Question: Does adding hydrogen help or hinder the etching of an oxide in a hydrogen halide?

I am working out the equilibrium limit for etching Ga₂O₃ in HCl, with the metal leaving as GaCl vapour. For a bare metal, M + n HX → MXn + (n/2) H₂, hydrogen is a product, so adding H₂ should push the reaction back. For the oxide I get the opposite sign when the product is GaCl, and no effect at all when it is GaCl₃. Is there a rule that tells me the sign without looking up thermochemical data? And what exactly has to be held fixed for it to work?

Answer

Yes. Compare the valence of the metal in the oxide with its valence in the gaseous halide. For an oxide MOy that leaves as MXn,

   p(MXn) ∝ p(HX)^n · p(H₂O)^(−y) · p(H₂)^(y − n/2).

At fixed temperature, HX pressure and H₂O pressure, hydrogen raises the halide pressure if n < 2y, leaves it unchanged if n = 2y, and lowers it if n > 2y. Since 2y is the valence of M in the oxide, hydrogen helps exactly when the metal is reduced on its way into the gas. Here is the derivation.

Premises and notation

1. X is a halogen. The gas is ideal and contains HX, H₂O, H₂ and the metal halide, possibly with an inert carrier.

2. The oxide is pure, is present in excess and is the sole condensed phase. Its molar volume is set to zero, so its chemical potential depends on temperature alone.

3. Gas and solid are in equilibrium at temperature T. The result is therefore a thermodynamic limit and contains no reaction rates.

4. Valences are formal: O counts as −2, X as −1, and H as +1 in HX and H₂O. The metal then has valence 2y in MOy and n in MXn, with n > 0 and y > 0.

I divide every partial pressure by the standard pressure p° = 1 bar and write

   x = p(HX)/p°,  w = p(H₂O)/p°,  h = p(H₂)/p°,  q = p(MXn)/p°.

The formula MOy contains one metal atom. Ga₂O₃ is thus written as GaO₃⸝₂, with y = 3/2, and all reaction energies are per mole of metal atoms.

Step 1: balance the reaction

Let one formula unit of oxide react with a molecules of HX to give one MXn, b molecules of H₂O and c molecules of H₂:

   MOy + a HX → MXn + b H₂O + c H₂.

The metal is already balanced. The other elements require

   X:  a = n
   O:  b = y
   H:  a = 2b + 2c, hence c = n/2 − y.

No freedom is left, so the reaction is

   MOy + n HX → MXn + y H₂O + (n/2 − y) H₂.

A negative coefficient means that H₂ is consumed. The sign has a direct electron count behind it. The metal gains 2y − n electrons when its valence falls from 2y to n. Each H₂ molecule supplies two electrons when its atoms go from 0 to +1. The reaction therefore consumes (2y − n)/2 = y − n/2 molecules of H₂, in agreement with the atom balance.

Step 2: apply the equilibrium condition

At constant T and total pressure, advancing the reaction by dξ changes the Gibbs energy by

   dG = [μ(MXn) + y μ(H₂O) + (n/2 − y) μ(H₂) − μ(MOy) − n μ(HX)] dξ.

All participants are present, so ξ can move either way. At the minimum of G the bracket must vanish.

For each ideal gas, μᵢ = μᵢ° + RT ln(pᵢ/p°). For the solid, μ = μ° by premise 2. Collect the standard terms into

   ΔG° = μ°(MXn) + y μ°(H₂O) + (n/2 − y) μ°(H₂) − μ°(MOy) − n μ°(HX).

The condition becomes

   ΔG° + RT [ln q + y ln w + (n/2 − y) ln h − n ln x] = 0.

With K = exp(−ΔG°/RT), this is the law of mass action:

   q w^y h^(n/2 − y) / x^n = K.

Step 3: solve for the halide pressure

Moving the other pressures to the right gives

   q = K x^n w^(−y) h^(y − n/2).   (A)

K depends on T alone. Differentiating the logarithm at fixed T, x and w gives

   ∂ln q/∂ln h = y − n/2 = (2y − n)/2.   (B)

This is the valence rule. Its sign needs no value of K, which sets the height of the line but not its slope.

Three assignments show the three cases:

   Ga₂O₃ → GaCl:  y = 3/2, n = 1, exponent +1. Hydrogen helps.
   HfO₂ → HfCl₄:  y = 2, n = 4, exponent 0. Hydrogen has no effect.
   FeO → FeCl₃:  y = 1, n = 3, exponent −1/2. Hydrogen hinders.

Your GaCl₃ case has y = 3/2 and n = 3, so its exponent is also 0.

The bare metal is the case y = 0. Equation (A) then gives the exponent −n/2, which is the push back that you expected.

Why hydrogen can act both ways

Rewrite the same equilibrium in terms of the halogen and oxygen pressures, a = p(X₂)/p° and o = p(O₂)/p°. The reaction

   MOy + (n/2) X₂ → MXn + (y/2) O₂

has an equilibrium constant K′, so

   q = K′ a^(n/2) o^(−y/2).

The gas-phase equilibria ½ H₂ + ½ X₂ ⇌ HX and H₂ + ½ O₂ ⇌ H₂O, with constants Kx and Kw, give

   a^(1/2) = x / (Kx h^(1/2)),  o^(1/2) = w / (Kw h).

Here X₂ and O₂ enter as equilibrium pressures fixed by the other gases. Substitution gives

   a^(n/2) = (x/Kx)^n · h^(−n/2)
   o^(−y/2) = (w/Kw)^(−y) · h^(+y).

So hydrogen does two things. It lowers the halogen pressure at fixed HX, which costs a factor h^(−n/2). It also lowers the oxygen pressure at fixed H₂O, which gains a factor h^(+y). Their product is the exponent in (A), and the valence rule tells you which effect wins.

This also answers your question about what must be fixed. If you hold the O₂ pressure instead of the H₂O pressure, the second factor no longer varies with h. What remains is

   q ∝ x^n o^(−y/2) h^(−n/2),

and hydrogen lowers the halide pressure for every n > 0. The rule n < 2y belongs to fixed HX and fixed H₂O.

Several halides at once

Suppose the vapour contains several halides MXn with different n. Each obeys (A) with its own constant:

   qₙ = Kₙ x^n w^(−y) h^(y − n/2).

The total metal pressure in units of p° is Q = Σ qₙ. Define the mean valence in the vapour as n̄ = Σ n qₙ / Q. Then

   ∂ln Q/∂ln h = Σ qₙ (y − n/2) / Q = y − n̄/2.   (C)

The rule keeps its form, with the mean valence in place of n. Hydrogen raises the total metal pressure when n̄ < 2y.

The mean itself shifts with hydrogen. Differentiating n̄ gives

   ∂n̄/∂ln h = Σ n qₙ (y − n/2)/Q − n̄ (y − n̄/2)
            = −½ (mean of n² − n̄²).

The bracket is the variance of n, which is never negative. Hydrogen therefore moves the vapour towards lower valences, or leaves the mean unchanged if there is a single valence. The slope (C) changes at the rate of one quarter of the variance, so ln Q is a convex function of ln h. If the vapour has species on both sides of n = 2y, Q first falls and then rises as h goes from very small to very large values, with its minimum where n̄ = 2y. This holds while the premises do, in particular while the oxide remains the sole condensed phase.

What if the water comes from the etching itself?

Suppose dry gas enters, and the H₂O in the equilibrated gas comes entirely from the oxide. For a single halide, each MXn brings y molecules of H₂O, so w = yq. Inserting this in the law of mass action gives

   q^(1+y) = K y^(−y) x^n h^(y − n/2),

and therefore, at fixed x and h in the equilibrated gas,

   ∂ln q/∂ln h = (y − n/2)/(1 + y).

The sign is unchanged and the slope is divided by 1 + y. For Ga₂O₃ going to GaCl it is 2/5 instead of 1. The water released by the extra etching takes back part of the gain.

What if I control the charge and not the equilibrium pressures?

The sign also survives in a closed vessel of fixed volume at fixed T. Let the initial pressures, in units of p°, be x₀ > 0, h₀ > 0 and w₀ ≥ 0, with no metal halide. Write s = y − n/2. In an ideal gas at fixed volume and temperature, pressures are proportional to amounts, so the balanced reaction gives

   x = x₀ − nq,  w = w₀ + yq,  h = h₀ − sq.

At fixed T and volume the Helmholtz energy is minimal. Its change is again the sum of μᵢ dNᵢ, so the equilibrium condition of step 2 is unchanged:

   f(q, h₀) = ln q + y ln w − n ln x − s ln h = ln K.

Differentiate f with respect to q, including the changes in x, w and h:

   ∂f/∂q = 1/q + y²/w + n²/x + s²/h > 0.

As q → 0, f → −∞. As q approaches the value at which HX or H₂ runs out, f → +∞. There is thus one equilibrium. When h₀ changes, f must stay equal to ln K, and since ∂f/∂h₀ = −s/h,

   dq/dh₀ = (s/h) / (1/q + y²/w + n²/x + s²/h).

The denominator is positive, so the sign is that of s = y − n/2. A larger initial charge of hydrogen gives more halide exactly when n < 2y, even though HX, H₂O and H₂ all readjust.

Numerical illustration: Ga₂O₃ in HCl

Take two vapour species, GaCl and GaCl₃. Per gallium atom, the reactions are

   ½ Ga₂O₃ + HCl + H₂ → GaCl + (3/2) H₂O
   ½ Ga₂O₃ + 3 HCl → GaCl₃ + (3/2) H₂O.

At T = 1000 K, I use assumed standard reaction Gibbs energies of 40 kJ/mol for the first and 20 kJ/mol for the second. The pressures below are therefore those of a model with these two energies, while the exponents follow from the stoichiometry.

The equilibrated gas contains HCl at 0.01 bar and H₂O at 0.01 bar. Hydrogen is raised from 0.01 bar to 0.1 bar, with inert nitrogen filling the total up to 1 bar.

The equilibrium constants are K₁ = 0.00814 for GaCl and K₃ = 0.0902 for GaCl₃. Equation (A) gives

   p(GaCl) = p° K₁ x h w^(−3/2)
   p(GaCl₃) = p° K₃ x³ w^(−3/2).

The results are:

   With H₂ at 0.01 bar:
      p(GaCl) = 8.14 × 10⁻⁴ bar
      p(GaCl₃) = 9.02 × 10⁻⁵ bar
      total gallium pressure = 9.04 × 10⁻⁴ bar
      mean valence n̄ = 1.20
      slope 3/2 − n̄/2 = 0.900

   With H₂ at 0.1 bar:
      p(GaCl) = 0.00814 bar
      p(GaCl₃) = 9.02 × 10⁻⁵ bar
      total gallium pressure = 0.00823 bar
      mean valence n̄ = 1.02
      slope 3/2 − n̄/2 = 0.989

Hydrogen has gone up by a factor of 10. The GaCl pressure goes up by the same factor, because its exponent is 1, while the GaCl₃ pressure stays put. The total gallium pressure rises by a factor of 9.10, slightly less than GaCl alone, because GaCl₃ contributes a constant part.

The total gallium pressure is compared with its GaCl and GaCl₃ parts as the H₂ pressure varies, at 1000 K with HCl held at 0.01 bar and H₂O at 0.01 bar. The total follows the flat GaCl₃ line at low hydrogen and the rising GaCl line at high hydrogen. The two species have equal pressures at an H₂ pressure of 0.0011 bar.

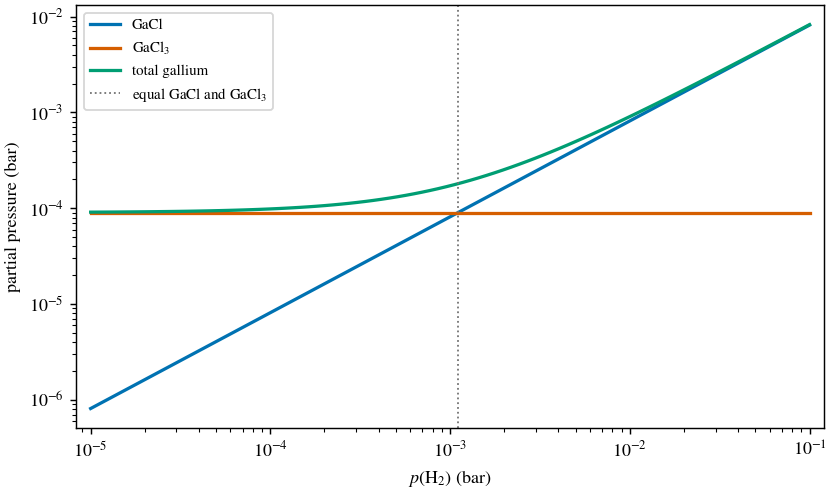

The same formula gives the water that the added hydrogen can offset. Keeping p(GaCl) constant at fixed HCl requires h w^(−3/2) to be constant, so w may grow as h^(2/3). For this increase in hydrogen, the H₂O pressure could rise by a factor of 4.64 before the GaCl pressure fell back to its starting value.